Finding the equilibrium constant of germanium etching from two rates

Problem

A thick germanium film lies at 600 °C in hydrogen of partial pressure P = 100 kPa. GeCl₄ enters at partial pressure p₀. The following data are made for the exercise and rounded as readings are, with standard errors after the ± sign.

• Highest growth rate in a scan of p₀: g = 2.50 ± 0.08 nm/s
• Etch rate at p₁ = 3.0 ± 0.1 kPa: e = 3.90 ± 0.16 nm/s
• Sign of the rate: growth at p₀ = 1.8 kPa, etching at p₀ = 2.2 kPa

Infer the equilibrium constant κ of Ge + 2 HCl = GeCl₂ + H₂ and the rate factor s defined below. Then predict the crossover from growth to etching.

Model

The premises are:

• Hydrogen is in excess, so P and the total amount of gas are treated as constant.
• The gas reaches equilibrium with solid Ge, and HCl and GeCl₂ are the only chlorine species left.
• The growth rate is s·y, where the yield y = p₀ − p(GeCl₂) is the germanium lost by the gas, expressed as a pressure. Negative y means etching. The factor s is the same in all runs.

Write h for the HCl pressure. Equilibrium gives p(GeCl₂) = κh²/P, and the chlorine balance is

4p₀ = h + 2κh²/P.

Its positive root is h = P(w − 1)/(4κ), with w = √(1 + 32κp₀/P). Eliminating GeCl₂ through the chlorine balance gives y = h/2 − p₀. Since p₀ = P(w² − 1)/(32κ),

y = (P/(32κ)) [1 − (w − 2)²].

The maximum is at w = 2, which means p₀ = 3P/(32κ) and y = P/(32κ). The yield returns to zero at w = 3, which means p₀ = P/(4κ). Beyond this pressure the film is etched.

Inversion

Dividing the etch rate by the highest growth rate removes s:

−e/g = 1 − (w − 2)².

Set q = √(1 + e/g). Then w = 2 + q or w = 2 − q. Because q > 1, the second root would give w < 1, which no positive p₀ allows. With w = 2 + q,

κ = P(q + 1)(q + 3)/(32p₁),
s = 32κg/P.

The data give q = 1.60, κ = 12.5 and s = 10.0 nm/(s kPa).

How the errors carry through

Let δe, δg and δp be the relative errors of e, g and p₁. From q² = 1 + e/g follows 2q dq = (q² − 1)(δe − δg). Differentiating ln κ and ln s then gives

dκ/κ = B(δe − δg) − δp,
ds/s = Bδe + (1 − B)δg − δp,
B = (q − 1)(q + 2)/[q(q + 3)].

Here B = 0.293. For independent errors the terms add in quadrature:

κ = 12.5 ± 0.5
s = 10.0 ± 0.4 nm/(s kPa)

The error of p₁ contributes more to the error of κ than both rate errors together. These errors hold at fixed P. HCl binds h/2 of hydrogen, which at p₁ is 2.61 kPa out of 100 kPa; the model neglects this loss.

Check

The crossover P/(4κ) has the same relative error as κ. It is predicted at 2.01 ± 0.07 kPa, between the two pressures at which the sign was read. The growth maximum is predicted at p₀ = 0.75 kPa.

The GeCl₄ pressure p₀ is varied in the plot of the growth rate s·y, with P = 100 kPa and the inferred κ and s held fixed. The curve rises to the highest growth rate, falls through zero between the two pressures at which the sign was read, and passes through the measured etch rate, shown as a negative growth rate. Its maximum height and its passage through the etch point are set by the inversion, whereas the two sign readings were not used in it.

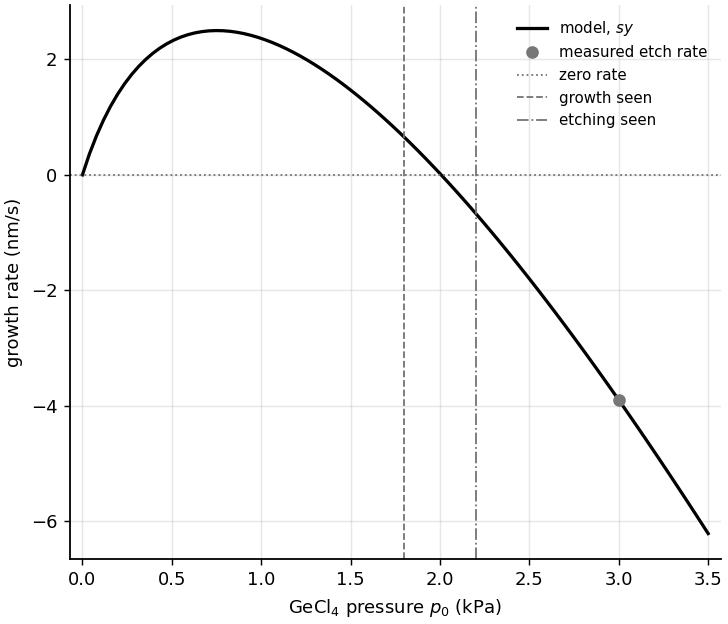

